KINETIC ENERGY DEFICIT AND VARIATIONAL COLLAPSE IN AN UNBALANCED DIRAC BASIS

A Dirac spinor has a large and a small component, and each is expanded in its own basis. If the small basis cannot represent σ·p acting on the large functions, part of the kinetic energy is lost, even in the limit c → ∞. This page derives the loss, shows how it removes the lower bound on the energy, and evaluates it for H₂⁺ with s functions alone.

1. Premises and notation

One electron of mass m moves in a real potential V(r). Energies E are measured from the rest energy mc². In the standard representation, with large component φ and small component ξ,

  V φ + c σ·p ξ = E φ
  c σ·p φ + (V − 2mc²) ξ = E ξ.

The large basis {χ_μ} and the small basis {η_k} are finite sets of linearly independent two-component functions. All matrix elements below are finite, and p is Hermitian on these functions. The expansions are φ = Σ a_μ χ_μ and ξ = Σ b_k η_k. The matrices are

  S_μν = ⟨χ_μ|χ_ν⟩,  V_μν = ⟨χ_μ|V|χ_ν⟩,
  G_kl = ⟨η_k|η_l⟩,  U_kl = ⟨η_k|V|η_l⟩,
  Π_μk = ⟨χ_μ|σ·p|η_k⟩.

Projecting the two equations on their own bases gives

  V a + c Π b = E S a
  c Π† a + (U − 2mc² G) b = E G b.

2. Eliminating the small component

The second line can be written as

  c Π† a = 2mc² (G + M) b,  M = (E G − U)/(2mc²).

G is positive definite because the η_k are linearly independent. For E in any bounded region, M → 0 as c → ∞, so G + M is invertible once c is large enough. Then

  b = (1/2mc) (G + M)⁻¹ Π† a.

Inserting this in the first line cancels the factors of c in front:

  [V + (1/2m) Π (G + M)⁻¹ Π†] a = E S a.

As c → ∞ this becomes

  (V + K) a = E S a,  K = (1/2m) Π G⁻¹ Π†.

The eigenvalues converge as well. In a bounded region of E, they are the zeros of the determinant of the eliminated equation. That determinant is analytic in E and converges uniformly to det(V + K − E S), so by Hurwitz's theorem its zeros converge to the eigenvalues of the limiting problem, with their multiplicities.

3. K is a projected kinetic energy

The orthogonal projector on the small space is

  P_S = Σ_kl |η_k⟩ (G⁻¹)_kl ⟨η_l|.

It is Hermitian, and P_S² = P_S because the inner sum gives G⁻¹ G G⁻¹ = G⁻¹. Since σ·p is Hermitian,

  K_μν = (1/2m) ⟨σ·p χ_μ| P_S |σ·p χ_ν⟩.

The Pauli matrices satisfy (σ·p)² = p², so the nonrelativistic kinetic matrix is the same expression without the projector:

  T_μν = (1/2m) ⟨σ·p χ_μ|σ·p χ_ν⟩.

For any coefficient vector a, with φ = Σ a_μ χ_μ, subtraction gives

  a†(T − K)a = (1/2m) ‖(1 − P_S) σ·p φ‖² ≥ 0.

This is the kinetic energy deficit. It vanishes for a given φ if and only if σ·p φ lies in the small space. The matrices K and T are equal if and only if this holds for every χ_μ. A small basis whose span contains all σ·p χ_μ is called kinetically balanced.

4. Loss of the variational bound

Order the eigenvalues of V + K and of V + T, both with metric S. Because K ≤ T as quadratic forms, the Courant–Fischer theorem gives

  E_n(V + K) ≤ E_n(V + T) for each n.

The lowest eigenvalue of V + T is an expectation value of the nonrelativistic Hamiltonian, so it cannot lie below the true ground energy E₀. The lowest eigenvalue of V + K is that expectation value's counterpart with kinetic energy missing, and the inequality places no lower limit on it. Variational collapse means here that it falls below E₀.

5. H₂⁺ with s functions alone

From here on, atomic units are used: ħ = m = e = 4πε₀ = 1, lengths in a₀, energies in Eh. The nuclei A and B are fixed on the z axis, with B at distance R from A in the +z direction. Energies are electronic, without the nuclear repulsion 1/R. The large functions are

  f_A = (ζ³/π)^½ exp(−ζ r_A),  f_B = (ζ³/π)^½ exp(−ζ r_B),

each with spin up and spin down. The small functions are i f_A and i f_B with the same spins. The factor i leaves the small space unchanged and makes Π real.

Overlap. Let w = ζR, λ = (r_A + r_B)/R and μ = (r_A − r_B)/R. The volume element is (R³/8)(λ² − μ²) dλ dμ dϕ, so

  q = ⟨f_A|f_B⟩ = (w³/4) ∫₁^∞ dλ ∫₋₁^1 dμ (λ² − μ²) e^(−wλ)
   = e^(−w) (1 + w + w²/3).

Its derivative is q' = dq/dR = −ζ e^(−w) (w + w²)/3.

Momentum matrix. Since p i = ∇, the elements of Π are those of σ·∇. The x and y derivatives give integrands odd in x or y, which integrate to zero. On one centre, ⟨f_A|∂_z f_A⟩ = 0 by parity. Between centres, moving B by dR shifts f_B along z, so ∂_z f_B = −∂f_B/∂R and

  ⟨f_A|∂_z f_B⟩ = −q',  ⟨f_B|∂_z f_A⟩ = +q'.

The second value follows from the antisymmetry of ∂_z. Thus, for the two spins, Π = ∓q' J with J = [[0, 1], [−1, 0]], and the sign cancels in K.

Projected kinetic energy. With G = S = [[1, q], [q, 1]],

  J G⁻¹ Jᵀ = [[1, q], [q, 1]]/(1 − q²),

and therefore

  K = κ S,  κ = q'²/[2(1 − q²)].

K is proportional to the overlap matrix. Every normalised combination of f_A and f_B receives the same kinetic energy κ, so K cannot distinguish the bonding from the antibonding orbital.

Full kinetic energy. From ∇²f_B = (ζ² − 2ζ/r_B) f_B it follows that T f_B = (−ζ²/2 + ζ/r_B) f_B. The required integrals are ⟨f_B|1/r_B|f_B⟩ = ζ and ⟨f_A|1/r_B|f_B⟩ = ζ(1 + w)e^(−w). The latter is half of the sum

  ⟨f_A|1/r_A + 1/r_B|f_B⟩ = (2w³/R) ∫₁^∞ λ e^(−wλ) dλ = 2ζ(1 + w)e^(−w),

where 1/r_A + 1/r_B = (4/R) λ/(λ² − μ²) was used. Hence

  T_AA = ζ²/2,  T_AB = (ζ²/2) e^(−w) (1 + w − w²/3).

Potential energy. The spherical density f_A² acts at B through its charge inside R and its outer shells, which gives

  V_AA = −ζ − [1 − (1 + w)e^(−2w)]/R,
  V_AB = −2ζ(1 + w)e^(−w).

By symmetry, the orbitals are g ∝ f_A + f_B and u ∝ f_A − f_B. With the upper sign for g and the lower for u,

  t = (T_AA ± T_AB)/(1 ± q),  v = (V_AA ± V_AB)/(1 ± q).

The balanced energies are t + v, and the unbalanced ones are κ + v.

Collapse. Let ζ → ∞ at fixed R. Then q, q' and V_AB vanish exponentially, so κ → 0 and both unbalanced energies approach −ζ − 1/R. They have no lower bound as functions of ζ. In the balanced energies, the term ζ²/2 outweighs −ζ and prevents this.

A rigorous floor for the true energy comes from splitting the Hamiltonian:

  T − 1/r_A − 1/r_B = ½(T − 2/r_A) + ½(T − 2/r_B).

Each bracket is a hydrogen-like Hamiltonian with Z = 2, whose lowest energy is −Z²/2 = −2. Therefore E₀ ≥ −2 Eh for every R, and any value below −2 Eh proves collapse.

6. Numerical illustration

Take an assumed internuclear distance R = 2 a₀ and assumed exponents ζ = 1, 2 and 4 a₀⁻¹. The energies in Eh are:

ζ | κ | t_g | t_u | balanced g | balanced u | unbalanced g | unbalanced u
1 | 0.0558 | 0.386 | 0.936 | -1.054 | -0.661 | -1.384 | -1.541
2 | 0.0309 | 1.671 | 2.482 | -0.738 | -0.149 | -2.379 | -2.600
4 | 5.19 × 10⁻⁴ | 7.887 | 8.116 | 3.408 | 3.594 | -4.478 | -4.521

At ζ = 1 a₀⁻¹, the small basis recovers 14 % of the kinetic energy of g. The deficit is 0.330 Eh, or 8.99 eV.

The level order is also wrong. In the balanced columns g lies below u, while in the unbalanced columns u lies below g. Since κ is common to both, the unbalanced order is set by the potential energy alone, and v_u < v_g at all three exponents.

At ζ = 2 a₀⁻¹, both unbalanced energies are below −2 Eh, hence below the true ground energy: the basis has collapsed. The full Dirac matrix at the finite value c = 1/α = 137.036 gives -2.3785 Eh for g and -2.5998 Eh for u, against the limiting values -2.3785 Eh and -2.5998 Eh. The collapse is therefore present at the finite speed of light too.

Balanced and unbalanced energies of g and u are compared here as functions of ζ, at fixed R = 2 a₀ and in the limit c → ∞. Each balanced curve passes through a minimum and stays above the rigorous floor of −2 Eh, whereas both unbalanced curves fall steadily as ζ grows and cross it.

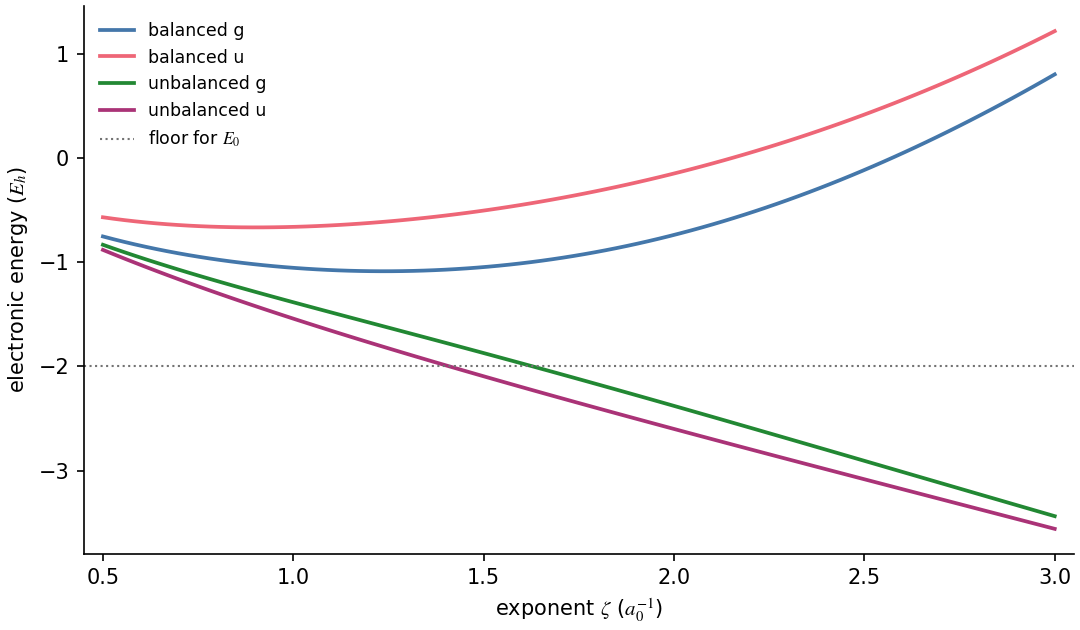

The missing functions follow from σ·p f_A = iζ (σ·r_A/r_A) f_A, a p-type function on A, and its counterpart on B. Adding these functions, for both spins, to the small basis makes K = T and restores the balanced columns in the limit c → ∞.